# Closed-valve dosing of an iridium precursor near one molecule per site

## Problem

I dose an iridium precursor into a chamber, close both valves, hold, and then pump out whatever is left in the gas. I want to spend as little iridium as a fixed hold time allows. The chamber and the precursor are a model system.

**Given conditions**

| Quantity | Value |
|---|---|
| gas and wall temperature $T$ | 500 K |
| chamber volume $V$ | 2000 cm³ |
| total reactive area $A$, substrate and walls together | 3000 cm² |
| hold time $t_h$ | 20 s |
| target coverage $\theta_f$ | 0.95 |
| relative metering tolerance $\epsilon$ of the dose | 0.02 |
| mass of an iridium atom $m_{\mathrm{Ir}}$ | 192.217 amu |

**Assumed model parameters**

| Quantity | Value |
|---|---|
| density of reactive sites $\sigma$ | 10¹⁴ cm⁻² |
| reaction probability on the bare surface $\beta$ | 10⁻⁴ |
| mass of a precursor molecule $m$, with one Ir atom in it | 400 amu |

**Conventions.** The coverage $\theta$ is the fraction of reactive sites that have been used, so $\theta=1$ is saturation. The dose $r$ is the number of precursor molecules in the chamber at the start, divided by the number of reactive sites.

**Questions**

1. How does $\theta$ depend on time for a given $r$?
2. How long does the target take at $r=1$, and does it fit into the hold?
3. What is the smallest dose that reaches the target within the hold, and how much iridium is then pumped away?
4. Which nominal dose still meets the target when the metering errs low by its full tolerance?
5. How strongly does a metering error act on the coverage at $r=1$?

## Solution

### 1. Coverage against time

My premises are these:

- The gas is uniform, isothermal and Maxwellian throughout the hold.
- The filling takes no time, and $\theta=0$ at $t=0$.
- Every reactive surface has the same $\sigma$ and $\beta$, and the same $\theta$.
- A molecule that reacts uses one site and never leaves.
- A molecule that strikes the surface reacts with probability $\beta(1-\theta)$.
- By-products neither block sites nor react.

Let $N$ be the number of precursor molecules in the gas. A Maxwellian gas of density $N/V$ strikes unit area at the rate $(N/V)\,\bar v/4$, with the mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$. The loss from the gas is therefore

$$\frac{dN}{dt}=-\frac{K}{V}(1-\theta)N,\qquad K=\frac{A\beta\bar v}{4}.$$

$K$ has the unit of volume per time. The surface has $N_s=\sigma A$ sites. Each molecule lost from the gas fills one of them, and the sealed chamber admits no more, so

$$N=N_s(r-\theta).$$

I put this into the loss equation and divide by $-N_s$. With the dimensionless time $s=Kt/V$,

$$\frac{d\theta}{ds}=(1-\theta)(r-\theta).$$

The first factor counts the free sites, the second the molecules left per site. I separate the variables and integrate from the bare surface:

$$s=\int_0^{\theta}\frac{dx}{(1-x)(r-x)}.\tag{1}$$

For $r\neq1$ the integrand splits into partial fractions,

$$\frac{1}{(1-x)(r-x)}=\frac{1}{r-1}\left[\frac{1}{1-x}-\frac{1}{r-x}\right],$$

which gives

$$s=\frac{1}{r-1}\ln\frac{r-\theta}{r(1-\theta)}.\tag{2}$$

With $E=e^{(r-1)s}$ this reads $r-\theta=rE(1-\theta)$. I collect the terms in $\theta$ and get

$$\boxed{\theta=\frac{r(E-1)}{rE-1},\qquad E=\exp\!\left[\frac{(r-1)Kt}{V}\right]}\tag{3}$$

For $r=1$ the integrand in (1) is $1/(1-x)^2$, so $s=1/(1-\theta)-1=\theta/(1-\theta)$ and

$$\theta=\frac{s}{1+s}.\tag{4}$$

This is also the limit of (3) as $r\to1$.

I check the ends of (3). At short times $\theta/s\to r$, which is the uptake of a bare surface from the full initial dose. At long times $E\to\infty$ for $r>1$, so $\theta\to1$ and molecules are left over. For $r<1$, $E\to0$ and $\theta\to r$, so the gas is used up and sites are left over.

### 2. Time scale, and the dose r = 1

The mean speed is

$$\bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

which at 500 K and 400 amu comes to 163 m/s. Then

$K$ = (3000 cm²)(10⁻⁴)(1.63 × 10⁴ cm/s)/4 = 1220 cm³/s,

$\tau=V/K$ = (2000 cm³)/(1220 cm³/s) = 1.64 s.

If the surface stayed bare, the gas would decay as $e^{-t/\tau}$. The hold measured in this unit is

$s_h=t_h/\tau$ = (20 s)/(1.64 s) = 12.2.

From (4), the target at $r=1$ needs $s=\theta_f/(1-\theta_f)$ = 19, hence

$t$ = 19 × 1.64 s = 31.1 s.

This is longer than the hold. When I pump at $t_h$, the coverage is $s_h/(1+s_h)$ = 0.924, below the target.

To see what depletion costs, I keep the gas density fixed at its initial value for $r=1$. Then $d\theta/ds=1-\theta$, and the target takes $-\tau\ln(1-\theta_f)$ = 4.91 s. The sealed chamber takes 6.34 times as long, because the last free sites meet a gas that is itself nearly spent: at $r=1$ the fraction of molecules left equals the fraction of sites left.

### 3. Smallest dose for the hold

For fixed $\theta_f$ and $r>\theta_f$, the integrand in (1) falls at every $x$ when $r$ rises. The time to the target therefore falls steadily with $r$, and the smallest sufficient dose $r_*$ is the one that reaches the target exactly at the end of the hold:

$$\frac{1}{r_*-1}\ln\frac{r_*-\theta_f}{r_*(1-\theta_f)}=\frac{t_h}{\tau}.\tag{5}$$

I keep the factor $1/(r_*-1)$ on the left. If I multiplied it away, $r_*=1$ would solve the equation for any hold time, and that root would be spurious.

The numerical root is $r_*$ = 1.060.

For the masses I need the number of sites:

$N_s=\sigma A$ = (10¹⁴ cm⁻²)(3000 cm²) = 3.00 × 10¹⁷.

The iridium charged per exposure is

$r_*N_sm_{\mathrm{Ir}}$ = 0.101 mg,

and the part still in the gas at the end of the hold is

$(r_*-\theta_f)N_sm_{\mathrm{Ir}}$ = 0.0105 mg.

The used fraction of the dose is $\theta_f/r_*$ = 0.897.

The same formulas give the exchange between time and iridium. Each row stops at the moment when $\theta=\theta_f$.

| Dose $r$ | Time to target (s) | Used fraction $\theta_f/r$ | Ir left in the gas (mg) |
|---|---|---|---|
| 0.97 | 48.4 | 0.979 | 0.00192 |
| 1 | 31.1 | 0.95 | 0.00479 |
| 1.060 | 20 | 0.897 | 0.0105 |
| 1.2 | 11.7 | 0.792 | 0.0239 |
| 2 | 3.85 | 0.475 | 0.101 |

The first row has fewer molecules than sites and still reaches the target, since its ceiling $\theta=r$ lies above $\theta_f$. It pays for the saving with the longest time in the table.

The curve for $r_*$ meets the target line exactly at the end of the hold, while those for $r=1$ and $r$ = 0.97 are still above it and the one for $r$ = 1.2 has already crossed. Plotted is the fraction of free sites $1-\theta$ on a logarithmic scale against time, from (3) and (4), with $\tau$ fixed at 1.64 s.

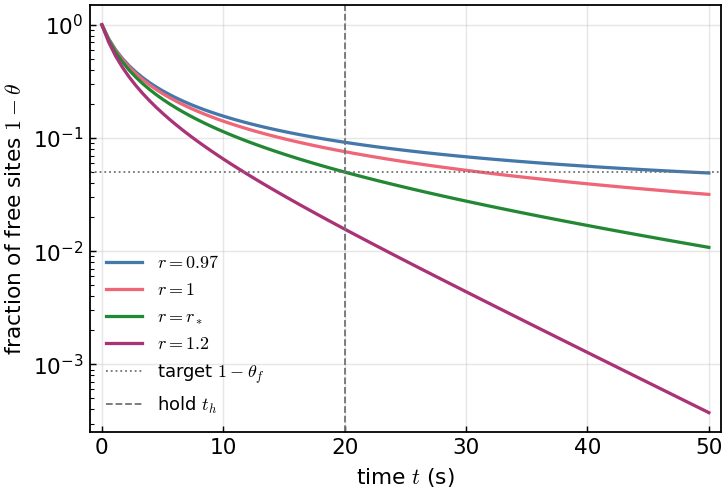

### 4. Allowance for the metering error

The delivered dose lies between $(1-\epsilon)r_n$ and $(1+\epsilon)r_n$, where $r_n$ is the nominal dose. Since a larger dose reaches every coverage below its ceiling sooner, the coverage at $t_h$ rises with the dose. The low end of the interval is the case that decides, and it must equal $r_*$:

$r_n=r_*/(1-\epsilon)$ = 1.060/(1 − 0.02) = 1.081.

I convert this dose into a filling pressure with the ideal gas law. The precursor partial pressure before any uptake is

$$p_0=\frac{r_nN_sk_BT}{V},$$

which comes to 1.12 Pa.

The allowance costs $(r_n-r_*)N_sm_{\mathrm{Ir}}$ = 0.00207 mg of iridium in the nominal charge. If the metering errs high by its full tolerance, the delivered dose is 1.103, the coverage at the end of the hold is 0.9641, and 0.0133 mg of iridium stays in the gas.

### 5. Sensitivity at r = 1

I differentiate (1) with respect to $r$ at fixed $s$:

$$0=\frac{1}{(1-\theta)(r-\theta)}\frac{\partial\theta}{\partial r}-\int_0^\theta\frac{dx}{(1-x)(r-x)^2}.$$

At $r=1$ the integral is $\tfrac12\left[(1-\theta)^{-2}-1\right]$. With $1-\theta=1/(1+s)$ from (4),

$$\left.\frac{\partial\theta}{\partial r}\right|_{r=1}=\frac12\left[1-\frac{1}{(1+s)^2}\right].\tag{6}$$

The slope starts at zero and approaches one half from below. Of a small extra dose, less than half ends up on the surface, and the rest adds to the gas that I pump away.

At $s_h$ = 12.2 the slope is 0.497. A metering error of ±0.02 around $r=1$ then shifts the coverage by ±0.00994 to first order. Formula (3) itself gives 0.9139 at the low end and 0.9338 at the high end, a mean slope of 0.497.

## Result

- At $r=1$ the target coverage of 0.95 takes 31.1 s, which misses the hold of 20 s.
- The smallest dose that makes it is $r_*$ = 1.060. With the metering tolerance, I set the nominal dose to $r_n$ = 1.081, a filling pressure of 1.12 Pa.
- At $r_*$, the surface takes the fraction 0.897 of the iridium charged.

These numbers belong to the model with the assumed $\sigma$, $\beta$ and $m$. At fixed $r$, $V$, $A$ and $T$, the time to any reachable coverage scales as $\sqrt m/\beta$, because these two parameters enter through $\tau$ alone. The site density sets the number of molecules that a given $r$ stands for, and with it $p_0$ and the iridium masses.